## Root-sum-square figure budget for a many-surface lens

A projection lens has $N$ optical surfaces, and each was polished with a small error of shape. Let $s_j$ be the rms figure error of surface $j$ over the beam footprint and $\Delta n_j$ the index step there. For independent errors and near-normal incidence, the rms wavefront error $\sigma$ is

$$
\sigma=\sqrt{\sum_{j=1}^{N}(\Delta n_j\,s_j)^2}.
$$

If all surfaces have the same $|\Delta n|$ and the same $s$, the requirement $\sigma\le W$ is equivalent to

$$
s\le\frac{W}{|\Delta n|\sqrt N}.
$$

A mirror in a gas of index 1 enters with $|\Delta n|=2$.

### Conventions

One object point is fixed. Its nominal rays are labelled by the point $\boldsymbol\rho$ of the unit pupil disc through which they leave the lens. The figure error $h_j(\boldsymbol\rho)$ is the displacement of surface $j$ where the nominal ray $\boldsymbol\rho$ meets it. It is measured along the surface normal, positive toward the side to which the incident light travels.

Angle brackets denote the uniform pupil average,

$$
\langle f\rangle=\frac1\pi\int_{|\boldsymbol\rho|\le1}f(\boldsymbol\rho)\,d^2\rho ,
$$

and $E$ denotes the mean over an ensemble of lenses made to the same specification. The footprint average of each figure error is removed, so $\langle h_j\rangle=0$. The ensemble has no systematic figure, so $E\,h_j(\boldsymbol\rho)=0$. The rms values are defined by

$$
s_j^2=E\langle h_j^2\rangle,\qquad \sigma^2=E\langle w^2\rangle ,
$$

where $w(\boldsymbol\rho)$ is the excess optical path caused by the figure errors. The quantity $\sigma$ thus describes the ensemble. The value $\langle w^2\rangle^{1/2}$ of one finished lens scatters about it.

For refraction from index $n_{j-1}$ to $n_j$, the index step is $\Delta n_j=n_j-n_{j-1}$. The gas between the elements has index 1.

### First derivation: Fermat's principle and covariances

**Path change.** A ray starts at the object point $\mathbf r_0$, meets the surfaces at $\mathbf r_1,\dots,\mathbf r_N$, and ends at a fixed point $\mathbf r_{N+1}$ of the reference sphere in the exit pupil. Its optical path is

$$
L=\sum_{j=0}^{N}n_j\,|\mathbf r_{j+1}-\mathbf r_j| .
$$

Let $\mathbf e_j$ be the unit vector from $\mathbf r_j$ to $\mathbf r_{j+1}$. The point $\mathbf r_j$ ends one segment and begins the next, so

$$
\frac{\partial L}{\partial\mathbf r_j}=n_{j-1}\mathbf e_{j-1}-n_j\mathbf e_j .
$$

When the surfaces acquire their figure errors, each point $\mathbf r_j$ moves by $h_j\mathbf N_j$ along the unit normal $\mathbf N_j$, and it may also slide along the surface. By Fermat's principle the nominal path is stationary against sliding, so the sliding contributes nothing in first order. What remains is

$$
w=\sum_j h_j\,\mathbf N_j\cdot(n_{j-1}\mathbf e_{j-1}-n_j\mathbf e_j).
$$

With angle of incidence $\theta_j$ and angle of refraction $\theta_j'$, the two scalar products are $\cos\theta_j$ and $\cos\theta_j'$. Hence

$$
w=\sum_j\left(n_{j-1}\cos\theta_j-n_j\cos\theta_j'\right)h_j .
$$

At near-normal incidence both cosines are replaced by 1, and

$$
w(\boldsymbol\rho)=-\sum_j\Delta n_j\,h_j(\boldsymbol\rho).
$$

At a mirror the index stays $n$, but the normal component of the ray direction reverses. The bracket becomes $n\cos\theta+n\cos\theta=2n\cos\theta$. At normal incidence this corresponds to $\Delta n=-2n$, whose magnitude is 2 for $n=1$.

**Mean square.** Since $\langle h_j\rangle=0$ for every surface, $\langle w\rangle=0$, and $\langle w^2\rangle$ is the variance of the wavefront over the pupil. Squaring the sum gives

$$
\langle w^2\rangle=\sum_j\Delta n_j^2\langle h_j^2\rangle+\sum_{j\ne l}\Delta n_j\Delta n_l\langle h_jh_l\rangle .
$$

The ensemble mean can be taken inside the pupil average. For two different surfaces, independence gives

$$
E\langle h_jh_l\rangle=\langle E(h_j)\,E(h_l)\rangle=0 .
$$

The double sum vanishes, and

$$
\sigma^2=\sum_j\Delta n_j^2s_j^2 .
$$

For equal surfaces the sum has $N$ equal terms, so $\sigma=|\Delta n|\,s\sqrt N$. Setting $\sigma\le W$ and solving for $s$ gives the stated tolerance.

**Two surfaces written out.** The cross term vanishes in the ensemble mean, not in each lens. Take the shapes

$$
g_1=\sqrt3\,(2\rho^2-1),\qquad g_2=\frac{g_1+2\rho\cos\varphi}{\sqrt2},
$$

which both have zero mean and unit rms over the disc, and whose overlap is $\langle g_1g_2\rangle=1/\sqrt2$. Let $h_1=\pm s_1g_1$ and $h_2=\pm s_2g_2$ with independent, equally likely signs. One lens then has

$$
\langle w^2\rangle=(\Delta n_1s_1)^2+(\Delta n_2s_2)^2\pm\sqrt2\,\Delta n_1\Delta n_2s_1s_2 ,
$$

with the upper sign when the two random signs agree. The two cases are equally likely, and their mean is the root-sum-square result.

### Second derivation: transmitted fields and characteristic functions

**Phase factor of one surface.** Let $k$ be the vacuum wavenumber, and let fields vary in time as $e^{-i\omega t}$. Near one point of a surface, replace the beam by a plane wave and the surface by its tangent plane, with $z$ along the normal in the direction of travel. The normal wavenumbers before and after refraction are

$$
k_z=nk\cos\theta,\qquad k_z'=n'k\cos\theta' .
$$

The component parallel to the plane is the same on both sides. With the boundary at $z=0$, let a unit incident wave produce a transmitted wave of amplitude $t$.

Now move the boundary to $z=h$. The incident wave arrives there with the extra factor $e^{ik_zh}$. The boundary conditions are unchanged by the translation, so the transmitted field at the boundary is $t\,e^{ik_zh}$. If $t_h$ is its amplitude referred back to $z=0$, then

$$
t_h\,e^{ik_z'h}=t\,e^{ik_zh}
\quad\Rightarrow\quad
t_h=t\,e^{i(k_z-k_z')h}.
$$

At near-normal incidence the factor is $e^{-ik\,\Delta n\,h}$. A reflected wave travels with normal wavenumber $-k_z$, so the same argument gives $r_h=r\,e^{2ik_zh}$. For a mirror in gas at near-normal incidence the factor is $e^{2ikh}$, which again means $|\Delta n|=2$.

**Product over the lens.** Let each phase factor be carried unchanged along its nominal ray to the pupil. The pupil field is then the nominal field $U_0$ times a product:

$$
U(\boldsymbol\rho)=U_0(\boldsymbol\rho)\prod_{j=1}^{N}e^{-ik\Delta n_jh_j(\boldsymbol\rho)}=U_0(\boldsymbol\rho)\,e^{ikw(\boldsymbol\rho)} .
$$

**From product to sum.** Replace $k$ in the exponent by a free real variable $q$, with the indices held fixed, and define

$$
C(q,\boldsymbol\rho)=E\,e^{iqw(\boldsymbol\rho)} .
$$

This is the characteristic function of the path error at one pupil point. At $q=k$ it is the ensemble-mean field divided by $U_0$. For mutually independent surfaces the mean of the product is the product of the means:

$$
C(q,\boldsymbol\rho)=\prod_jE\,e^{-iq\Delta n_jh_j(\boldsymbol\rho)} .
$$

Each $h_j(\boldsymbol\rho)$ has zero mean and finite variance. For small $q$ a single factor is therefore

$$
E\,e^{-iq\Delta n_jh_j}=1-\tfrac12q^2\Delta n_j^2E(h_j^2)+o(q^2).
$$

The logarithm turns the product into a sum,

$$
\ln C(q,\boldsymbol\rho)=-\tfrac12q^2\sum_j\Delta n_j^2E\,h_j^2(\boldsymbol\rho)+o(q^2).
$$

The path error $w$ also has zero mean and finite variance, so expanding the definition of $C$ directly gives

$$
\ln C(q,\boldsymbol\rho)=-\tfrac12q^2E\,w^2(\boldsymbol\rho)+o(q^2).
$$

Equating the coefficients of $q^2$ yields a statement for every pupil point,

$$
E\,w^2(\boldsymbol\rho)=\sum_j\Delta n_j^2\,E\,h_j^2(\boldsymbol\rho).
$$

Its pupil average is $\sigma^2=\sum_j\Delta n_j^2s_j^2$. With $N$ equal terms, $\sigma\le W$ becomes $s\le W/(|\Delta n|\sqrt N)$.

### What each route assumes

Both routes use near-normal incidence, zero-mean errors with finite variance, and figure errors mapped to the pupil along nominal rays. They differ in the following premises.

| Step | Fermat and covariances | Fields and characteristic functions |
|---|---|---|
| Effect of one surface | Ray optics, first order in $h_j$ | Local plane wave at a displaced tangent plane |
| Passage through the lens | Nominal path stationary between fixed end points | Phase factors carried unchanged along nominal rays |
| Statistics | $E\langle h_jh_l\rangle=0$ for each pair | Mutual independence of all surfaces at each pupil point |

The statistical premise of the first route is weaker. Let three surfaces with equal $\Delta n$ carry the same shape with signs $\epsilon_1$, $\epsilon_2$ and $\epsilon_3=\epsilon_1\epsilon_2$, where $\epsilon_1$ and $\epsilon_2$ are independent and equally likely to be $\pm1$. Every pair is uncorrelated, but the third sign is fixed by the other two. The sum of the signs is 3 with probability $1/4$ and $-1$ with probability $3/4$. Its mean square is $(9+3)/4=3$, as the first route requires. Its characteristic function is

$$
\tfrac14\left(e^{3iq}+3e^{-iq}\right),
$$

with $q$ dimensionless here. The product of the three separate characteristic functions is $\cos^3q$. At $q=\pi/2$ the former equals $-i$ and the latter 0, so the factorisation used in the second route fails.

If pairs are correlated, the double sum of the first route must be kept. Whatever the correlations, the triangle inequality for rms values gives

$$
\sigma\le\sum_j|\Delta n_j|\,s_j .
$$

Equal surfaces therefore meet the budget under any correlation if $s\le W/(N|\Delta n|)$. This is tighter than the independent-error tolerance by the factor $\sqrt N$.

### Budget for an i-line stepper lens

Consider a model lens with 30 glass surfaces, all bounded by gas, working at 365 nm. The glass has an assumed index of 1.5, so $|\Delta n|=$ 0.500. The assumed allowance for figure errors is $W=$ 6 nm rms, or 0.0164 wavelengths. The budget gives

$$
s\le\frac{W}{|\Delta n|\sqrt N},\qquad\text{that is, } s\le 2.19\ \text{nm}.
$$

A mirror in gas given the same share $W/\sqrt N$ of the wavefront error would have to satisfy $s\le$ 0.548 nm. The protection against arbitrary correlations would require 0.400 nm on each glass surface.

**A direct count.** Let all surfaces of this lens carry the same shape with independent random signs. If $m$ signs are negative, the signs add up to $N-2m$. The binomial distribution gives

$$
\sum_{m=0}^{N}\binom Nm\frac{(N-2m)^2}{2^N}=N .
$$

The alternating signs of $\Delta n_j$ at entry and exit can be absorbed into the random signs. The rms wavefront error is thus $|\Delta n|s\sqrt N=W$, even though all the shapes are identical.

**One difficult surface.** Suppose one surface reaches $f$ times the equal tolerance $s$, with $1<f<\sqrt N$. The others must then satisfy

$$
f^2s^2+(N-1)s_{\rm rest}^2\le Ns^2
\quad\Rightarrow\quad
s_{\rm rest}\le s\sqrt{\frac{N-f^2}{N-1}} .
$$

For an assumed $f=$ 3, the remaining surfaces are held to 1.86 nm.

**Oblique rays.** Both derivations supply the weight before the near-normal limit is taken. Snell's law and an expansion in the angle of incidence $\theta$ give

$$
n'\cos\theta'-n\cos\theta=\Delta n\left(1+\frac{n\,\theta^2}{2n'}\right)+O(\theta^4).
$$

If every ray met every surface at an assumed 20° on the gas side, the unexpanded weight would be 0.521 in magnitude instead of 0.500. The tolerance would become 2.10 nm.

**Yield of individual lenses.** The budget fixes an ensemble rms. To find how many lenses meet $W$ individually, assume that each figure error consists of $M=$ 20 orthonormal zero-mean shapes with independent Gaussian coefficients of variance $s_j^2/M$. The wavefront coefficients $c_m$ are sums of independent Gaussian terms and have variance $\sigma^2/M$. Therefore $M\langle w^2\rangle/\sigma^2$ follows a chi-square distribution with $M$ degrees of freedom, and

$$
P\left(\langle w^2\rangle\le W^2\right)=\frac{1}{\Gamma(M/2)}\int_0^{MW^2/(2\sigma^2)}x^{M/2-1}e^{-x}\,dx .
$$

For $\sigma=W$ this probability is 0.542. To raise it to 0.95, the upper limit of the integral must be $x_c=$ 15.7. The ensemble rms must then be $\sigma=W\sqrt{M/(2x_c)}$, which lowers the figure tolerance in this model from 2.19 nm to 1.75 nm per surface.

Lenses polished to the ensemble tolerance of 2.19 nm meet $W$ with a probability of only 0.542, whereas those held to 1.75 nm reach 0.95. The plot shows this probability against the rms figure error per surface, with $N=$ 30, $|\Delta n|=$ 0.500, $W=$ 6 nm and $M=$ 20 held fixed. The yield falls steeply between the two tolerances and continues to drop beyond the larger one.

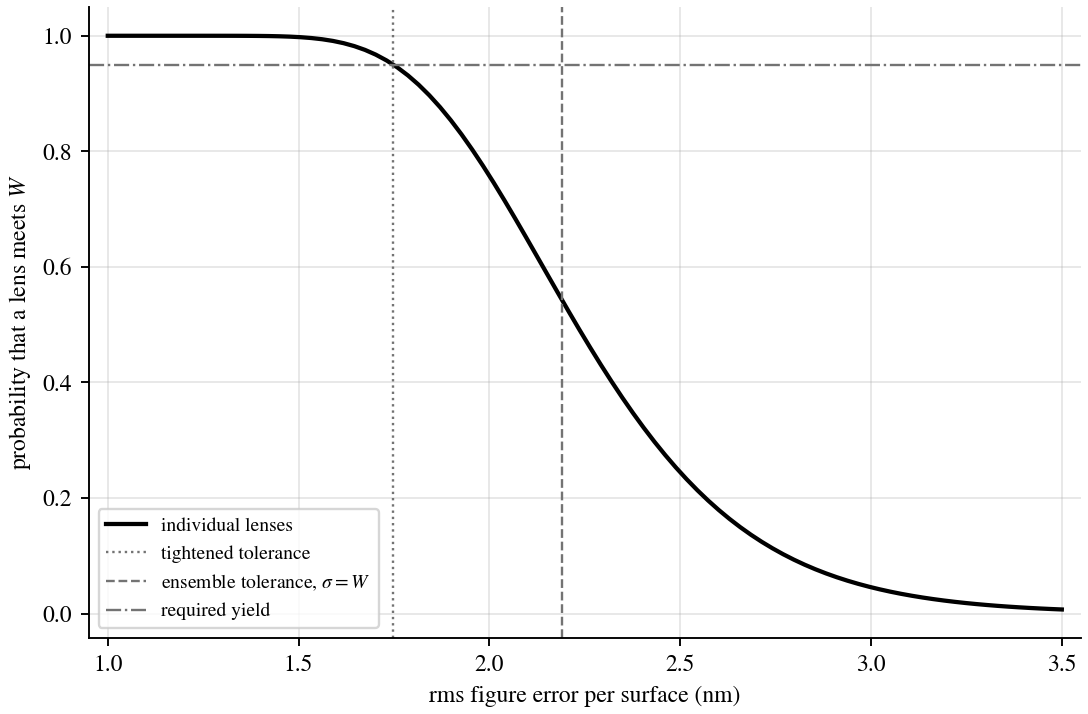

